## Appendix A. The Peierls inequality and its Rayleigh–Ritz limit

### A.1 Premises and conventions

Let $\beta=1/(k_BT)$ with $0<\beta<\infty$. The derivation rests on three premises, of which the third is needed for the comparison with a trial Hamiltonian.

**(P1) Hamiltonian.** $H$ is self-adjoint on a separable Hilbert space and has a complete orthonormal set of eigenvectors $|E_m\rangle$, with eigenvalues $E_0\le E_1\le\dots$ counted with multiplicity. The partition function is finite for every $\beta>0$ and defines the free energy:

$$Z=\operatorname{Tr}e^{-\beta H}=\sum_m e^{-\beta E_m},\qquad F=-\frac1\beta\ln Z. \tag{A1}$$

**(P2) Trial set.** The states $|n\rangle$ form a non-empty orthonormal set, finite or countable, which need not be complete. Each has a finite mean energy

$$d_n=\langle n|H|n\rangle=\sum_m w_{nm}E_m,\qquad w_{nm}=|\langle E_m|n\rangle|^2. \tag{A2}$$

The sum defines the expectation value as a quadratic form, so $H|n\rangle$ need not be normalisable. It converges absolutely because the $E_m$ are bounded below.

**(P3) Trial Hamiltonian.** Real numbers $\varepsilon_n$ define $H_0=\sum_n\varepsilon_n|n\rangle\langle n|$ on the closed subspace spanned by the trial set. Its partition function, free energy and occupation probabilities are

$$Z_0=\sum_n e^{-\beta\varepsilon_n},\qquad F_0=-\frac1\beta\ln Z_0,\qquad p_n=\frac{e^{-\beta\varepsilon_n}}{Z_0}. \tag{A3}$$

Both $Z_0$ and $\sum_n p_n|d_n-\varepsilon_n|$ are finite for every $\beta>0$. If the trial set is complete, $H_0$ is a Hamiltonian on the whole space and the $|n\rangle$ are its eigenstates.

The weights $w_{nm}$ are non-negative and obey two sum rules:

$$\sum_m w_{nm}=1,\qquad c_m\equiv\sum_n w_{nm}\le1. \tag{A4}$$

The first is Parseval's identity for the normalised vector $|n\rangle$ in the eigenbasis of $H$. The second is Bessel's inequality for $|E_m\rangle$ with respect to the trial set. All $c_m$ equal one if and only if every $|E_m\rangle$ lies in the closed span of the trial set, that is, if and only if that set is complete.

### A.2 Convexity of the exponential

Taylor's theorem with the integral form of the remainder gives

$$r(y)\equiv e^{-y}-1+y=y^2\int_0^1(1-t)\,e^{-ty}\,dt .$$

The integrand is positive for $t<1$, so $r(y)>0$ for real $y\ne0$, while $r(0)=0$.

Let $a_j\ge0$ be weights with $\sum_j a_j=1$, and let $x_j$ be real numbers whose mean $\bar x=\sum_j a_jx_j$ converges absolutely. By the definition of $r$,

$$e^{-\beta x_j}=e^{-\beta\bar x}\left[1-\beta(x_j-\bar x)+r\big(\beta(x_j-\bar x)\big)\right].$$

Multiply by $a_j$ and sum. The linear term vanishes by the definition of $\bar x$, which leaves

$$\sum_j a_je^{-\beta x_j}=e^{-\beta\bar x}\Big[1+\sum_j a_j\,r\big(\beta(x_j-\bar x)\big)\Big]\ge e^{-\beta\bar x}. \tag{A5}$$

This is Jensen's inequality for the exponential. Equality holds if and only if $x_j=\bar x$ for every $j$ with $a_j>0$.

### A.3 The Peierls inequality

Fix one trial state and insert the eigenbasis of $H$. By the first sum rule in (A4), the $w_{nm}$ are admissible weights in (A5), and by (A2) the corresponding mean of the $E_m$ is $d_n$. Hence

$$\langle n|e^{-\beta H}|n\rangle=\sum_m w_{nm}e^{-\beta E_m}\ge e^{-\beta d_n}. \tag{A6}$$

Now sum over the trial set. All terms are non-negative, so the two sums may be interchanged (Tonelli's theorem). The second sum rule then gives

$$\sum_n\langle n|e^{-\beta H}|n\rangle=\sum_m c_me^{-\beta E_m}\le Z .$$

Together with (A6), this is the **Peierls inequality**:

$$Z\ge Z_P\equiv\sum_n e^{-\beta\langle n|H|n\rangle},\qquad F\le F_P\equiv-\frac1\beta\ln Z_P. \tag{A7}$$

The direction reverses in the second form because $-\beta^{-1}\ln z$ is a decreasing function of $z$. The inequality also shows that $Z_P$ converges for every $\beta>0$.

Keeping the remainder of (A5) and the terms dropped through Bessel's inequality turns (A7) into an identity:

$$Z-Z_P=\sum_m(1-c_m)\,e^{-\beta E_m}+\sum_n e^{-\beta d_n}\sum_m w_{nm}\,r\big(\beta(E_m-d_n)\big). \tag{A8}$$

Both sums are non-negative. The first vanishes if and only if the trial set is complete. The second vanishes if and only if each $|n\rangle$ has all its weight at the energy $d_n$, which makes it an eigenvector. Thus $Z_P=Z$ if and only if the trial set is a complete eigenbasis of $H$. Adding a further orthonormal state to an incomplete set adds a positive term to $Z_P$ and lowers $F_P$.

A comparison rule follows. Let $H'$ satisfy (P1), and let $H$ have an orthonormal eigenbasis on which $H'$ has finite means with $\langle E_m|H'|E_m\rangle\le E_m$. Using this basis as the trial set for $H'$ gives

$$\operatorname{Tr}e^{-\beta H}\le\sum_m e^{-\beta\langle E_m|H'|E_m\rangle}\le\operatorname{Tr}e^{-\beta H'}. \tag{A9}$$

An operator inequality $H\ge H'$ therefore proves that $Z$ is finite and bounds $F$ from below by the free energy of $H'$.

### A.4 The Gibbs–Bogoliubov inequality

Assume (P3) as well, and define

$$\Delta_n=d_n-\varepsilon_n=\langle n|H-H_0|n\rangle .$$

The density operator $\rho_0=\sum_n p_n|n\rangle\langle n|$ is diagonal in the trial set. The thermal average in the trial ensemble therefore involves the diagonal elements alone, whether or not $H$ commutes with $H_0$:

$$\langle H-H_0\rangle_0=\sum_n p_n\Delta_n .$$

Split each exponent of $Z_P$ as $d_n=\varepsilon_n+\Delta_n$ and apply (A5) a second time, now with the weights $p_n$:

$$Z_P=Z_0\sum_n p_ne^{-\beta\Delta_n}\ge Z_0\,e^{-\beta\langle H-H_0\rangle_0}. \tag{A10}$$

Premise (P3) supplies the absolute convergence that this step requires. Taking logarithms and using (A7) gives

$$F\le F_P\le F_B\equiv F_0+\langle H-H_0\rangle_0. \tag{A11}$$

The outer inequality is the **Gibbs–Bogoliubov inequality**. A constant added to $H_0$ raises $F_0$ and lowers the average by the same amount, so it leaves $F_B$ unchanged.

To find the cost of the second convexity step, introduce the probabilities $\tilde p_n=e^{-\beta d_n}/Z_P$. Their definition and (A3) give $\ln(p_n/\tilde p_n)=\beta(\Delta_n+F_0-F_P)$. Averaging with $p_n$ yields

$$F_B-F_P=\frac1\beta\sum_n p_n\ln\frac{p_n}{\tilde p_n}. \tag{A12}$$

The gap is $k_BT$ times a relative entropy. By the equality condition of (A5), it vanishes if and only if $\Delta_n$ is independent of $n$. For fixed trial states, $F_P$ is consequently the minimum of $F_B$ over all choices of trial levels, attained at $\varepsilon_n=d_n$ up to a common constant.

### A.5 The Rayleigh–Ritz limit

Consider any set of levels $x_j$ for which $\sum_j e^{-\beta x_j}$ is finite at every $\beta>0$. Finitely many levels lie below any given value, since otherwise the sum would diverge. There is thus a lowest level $x_*$. Fix $\beta_1>0$ and put $C=\sum_j e^{-\beta_1(x_j-x_*)}$. For $\beta\ge\beta_1$, termwise comparison gives

$$1\le\sum_j e^{-\beta(x_j-x_*)}\le C ,$$

and therefore

$$x_*-\frac{\ln C}{\beta}\le-\frac1\beta\ln\sum_j e^{-\beta x_j}\le x_*. \tag{A13}$$

The middle expression tends to $x_*$ as $\beta\to\infty$. Hold the trial states and levels fixed in this limit, and label the lowest trial level $\varepsilon_0$. Applied to the three sets $E_m$, $d_n$ and $\varepsilon_n$, (A13) gives

$$F\to E_0,\qquad F_P\to\min_n d_n,\qquad F_0\to\varepsilon_0 .$$

It remains to find the limit of the average in $F_B$. Let $\varepsilon_0$ be $g$-fold degenerate. Then $p_n\to1/g$ for these $g$ states and $p_n\to0$ for the others. Since $Z_0\ge e^{-\beta\varepsilon_0}$, for $\beta\ge\beta_1$ we have

$$p_n|\Delta_n|\le e^{-\beta_1(\varepsilon_n-\varepsilon_0)}|\Delta_n| .$$

The right side is independent of $\beta$ and summable by (P3). The dominated convergence theorem allows the limit to be taken term by term. The contribution $-\varepsilon_0$ from the $\Delta_n$ cancels the limit of $F_0$, and (A11) becomes

$$E_0\le\min_n d_n\le\frac1g\sum_{n:\,\varepsilon_n=\varepsilon_0}d_n. \tag{A14}$$

If $H_0$ has a non-degenerate ground state $|\psi_0\rangle$, then $g=1$ and

$$E_0\le\langle\psi_0|H|\psi_0\rangle. \tag{A15}$$

This is the **Rayleigh–Ritz inequality**. It holds for any normalised state of finite mean energy, because that state alone is a trial set satisfying (P2) and (P3).

The Ritz matrix method follows by optimising the basis within a fixed subspace. Take $N$ trial states and form the Hermitian matrix $H_{nn'}=\langle n|H|n'\rangle$, whose elements are finite by (P2) and the Cauchy–Schwarz inequality. Call its eigenvalues $\lambda_0\le\dots\le\lambda_{N-1}$. Its eigenvectors define another orthonormal trial set, with mean energies $\lambda_k$, so (A7) gives

$$F\le F_R\equiv-\frac1\beta\ln\sum_{k=0}^{N-1}e^{-\beta\lambda_k}.$$

The matrix itself satisfies (P1) on the $N$-dimensional space. Applying (A7) to it, with the original states as trial set, gives $F_R\le F_P$. Hence $F_R$ is the lowest Peierls bound among all orthonormal bases of the subspace, and

$$F\le F_R\le F_P\le F_B. \tag{A16}$$

For $g=1$ the limit $\beta\to\infty$ of this chain is

$$E_0\le\lambda_0\le\min_n d_n\le\langle\psi_0|H|\psi_0\rangle. \tag{A17}$$

### A.6 The transmon in the oscillator basis

The model is a Josephson junction with charging energy $E_C>0$ and Josephson energy $E_J>0$, at zero offset charge:

$$H=4E_C\,\hat q^{\,2}-E_J\cos\varphi,\qquad \hat q=-i\,\partial_\varphi. \tag{A18}$$

It acts on $2\pi$-periodic functions of the phase $\varphi$. The charge states $|e_q\rangle$ have wave functions $e^{iq\varphi}/\sqrt{2\pi}$, where the integer $q$ counts transferred Cooper pairs. In this basis

$$H=\sum_q\Big[4E_Cq^2|e_q\rangle\langle e_q|-\frac{E_J}{2}\big(|e_q\rangle\langle e_{q+1}|+|e_{q+1}\rangle\langle e_q|\big)\Big]. \tag{A19}$$

The charging term has a compact resolvent and the cosine is bounded, so $H$ has a complete eigenbasis. Since $H\ge4E_C\hat q^{\,2}-E_J$, the comparison rule (A9) gives $Z\le e^{\beta E_J}\sum_q e^{-4\beta E_Cq^2}<\infty$. Premise (P1) is satisfied.

**Trial states.** Expanding the cosine to second order and letting $\varphi$ range over the real line defines the oscillator $4E_C\hat q^{\,2}+\tfrac12E_J\varphi^2-E_J$. Its levels, its frequency and the phase variance $s$ of its ground state are

$$\varepsilon_n=-E_J+\hbar\omega\left(n+\tfrac12\right),\qquad \hbar\omega=\sqrt{8E_CE_J},\qquad s=\sqrt{\frac{2E_C}{E_J}}. \tag{A20}$$

Its eigenfunctions $\chi_n(\varphi)$ are Hermite polynomials in $\varphi/\sqrt{2s}$ multiplied by $e^{-\varphi^2/(4s)}$. They are not periodic, so they do not belong to the Hilbert space of $H$.

Nor can (A18) be moved to the real line without losing (P1). On the line, take a smooth normalised function supported within one period. Its translates by multiples of $2\pi$ form an infinite orthonormal set with a common mean energy, so $Z_P$ diverges, and (A7) excludes a finite $Z$.

We therefore wrap the oscillator functions onto the circle by forming $\sum_j\chi_n(\varphi+2\pi j)$, with $j$ running over the integers. The Fourier coefficients of this sum are proportional to the Fourier transform of $\chi_n$ at integer $q$. Hermite functions are eigenfunctions of the Fourier transform, so these coefficients are a polynomial in $q$, of degree $n$ and parity $(-1)^n$, multiplied by $e^{-sq^2}$.

Gram–Schmidt orthogonalisation of the first four wrapped functions gives, up to phases, the amplitudes

$$u_n(q)=\langle e_q|n\rangle=\frac{P_n(q)\,e^{-sq^2}}{\sqrt{\mathcal N_n}}. \tag{A21}$$

In terms of the moments $M_k=\sum_q q^ke^{-2sq^2}$, the polynomials and norms are

$$P_0=1,\qquad P_1=q,\qquad P_2=q^2-\frac{M_2}{M_0},\qquad P_3=q^3-\frac{M_4}{M_2}\,q,$$

$$\mathcal N_0=M_0,\qquad \mathcal N_1=M_2,\qquad \mathcal N_2=M_4-\frac{M_2^2}{M_0},\qquad \mathcal N_3=M_6-\frac{M_4^2}{M_2}.$$

States of opposite parity are orthogonal by symmetry, and the subtractions in $P_2$ and $P_3$ remove the two remaining overlaps. This argument is unchanged if amplitudes and moments alike are restricted to $|q|\le Q$, with $Q\ge2$ so that the norms are positive. We make this restriction and take the $\varepsilon_n$ of (A20), for $n=0,\dots,3$, as trial levels. Premises (P2) and (P3) then hold, with $g=1$.

From (A19), the matrix elements are

$$H_{nn'}=\sum_q u_n(q)\Big[4E_Cq^2u_{n'}(q)-\frac{E_J}{2}\big(u_{n'}(q+1)+u_{n'}(q-1)\big)\Big], \tag{A22}$$

with $d_n=H_{nn}$. Parity splits this matrix into two $2\times2$ blocks, so the four Ritz values are

$$\frac{d_n+d_{n+2}}{2}\pm\sqrt{\frac{(d_{n+2}-d_n)^2}{4}+H_{n,n+2}^2},\qquad n=0,1. \tag{A23}$$

**Reference value.** To measure the excess of each bound, we enclose $F$ from both sides. Diagonalising the block $|q|\le Q$ of (A19) gives an upper bound $F_+$, which is the Ritz bound for that subspace.

For a lower bound, note that $|v\rangle\langle v|\ge0$ with $|v\rangle=|e_q\rangle-|e_{q+1}\rangle$ implies

$$|e_q\rangle\langle e_{q+1}|+|e_{q+1}\rangle\langle e_q|\le|e_q\rangle\langle e_q|+|e_{q+1}\rangle\langle e_{q+1}| .$$

Make this replacement in (A19) for every pair of neighbouring charges that is not wholly inside the block. The result is an operator $H'\le H$. Inside the block it equals the original matrix with the diagonal entries at $q=\pm Q$ lowered by $E_J/2$. Outside it is diagonal, with entries $4E_Cq^2-E_J$. By (A9), its free energy $F_-$ satisfies $F_-\le F\le F_+$.

### A.7 Numerical illustration

Energies are quoted as frequencies, after division by $h=2\pi\hbar$. The assumed model parameters are $E_C/h$ = 0.25 GHz and $E_J/h$ = 12.5 GHz. They give $\omega/2\pi$ = 5 GHz and $s$ = 0.200. With $Q=12$, equations (A20)–(A23) yield the following levels.

| $n$ | $\varepsilon_n/h$ (GHz) | $d_n/h$ (GHz) | $\lambda_n/h$ (GHz) |
|---|---|---|---|
| 0 | -10.0000 | -10.0605 | -10.0635 |
| 1 | -5.0000 | -5.2984 | -5.3239 |
| 2 | 0 | -0.7625 | -0.7594 |
| 3 | 5.0000 | 3.5623 | 3.5878 |

The off-diagonal elements have magnitudes $|H_{02}|/h$ = 168.2 MHz and $|H_{13}|/h$ = 476.1 MHz.

In every row of the next table, $F_+/h$ and $F_-/h$ differ by less than 1 Hz, which fixes $F$ to the digits shown. The last row contains the limits (A17).

| $T$ (K) | $F/h$ (GHz) | $(F_R-F)/h$ (MHz) | $(F_P-F)/h$ (MHz) | $(F_B-F)/h$ (MHz) |
|---|---|---|---|---|
| 0.2 | -11.7662 | 109.41 | 116.17 | 124.49 |
| 0.1 | -10.2952 | 3.50 | 8.50 | 10.86 |
| 0.05 | -10.0754 | 0.75 | 4.02 | 4.28 |
| $\to0$ | -10.0642 | 0.68 | 3.73 | 3.73 |

At each finite temperature the three excesses are positive and ordered as (A16) requires. At 0.2 K, $F_R-F$ is larger than $F_B-F_R$. Most of the excess of $F_B$ there comes from the restriction to the four-dimensional subspace, and no change of basis or of trial levels within that subspace can remove it.

The three bounds keep the order (A16) over the whole range of the figure, which shows their excesses over $F$ against temperature for the four trial states at $E_C/h$ = 0.25 GHz and $E_J/h$ = 12.5 GHz. All three excesses rise steeply as levels beyond the lowest four become populated. On cooling they settle onto the horizontal lines, which mark the limits (A17).

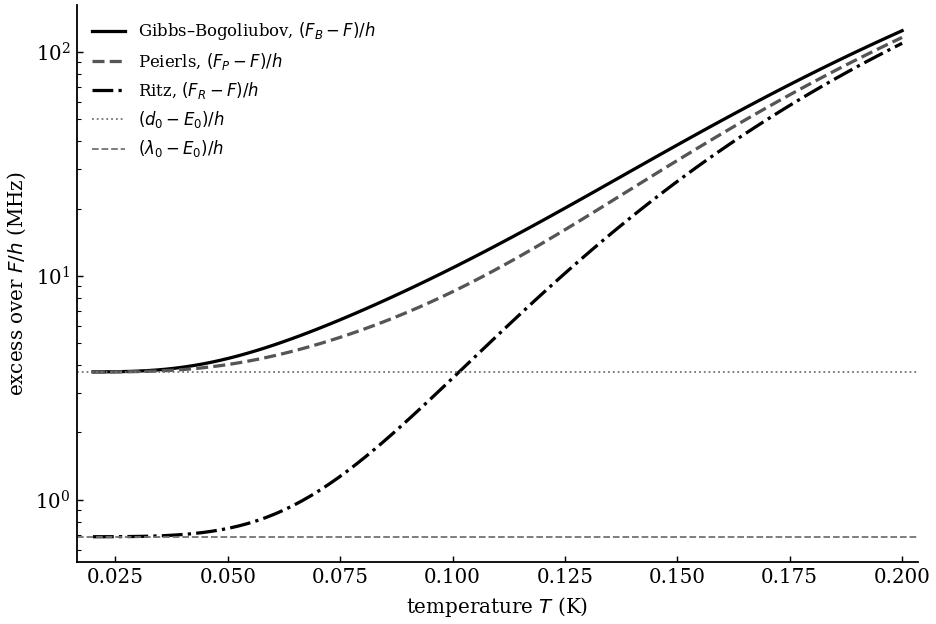

As $T\to0$, both $F_P$ and $F_B$ tend to $d_0=\langle\psi_0|H|\psi_0\rangle$, the mean energy of the wrapped Gaussian. This Rayleigh–Ritz bound lies 3.73 MHz above the model's ground-state energy $E_0/h$ = -10.0642 GHz. Mixing in the second even trial state through (A23) reduces the excess to 0.68 MHz.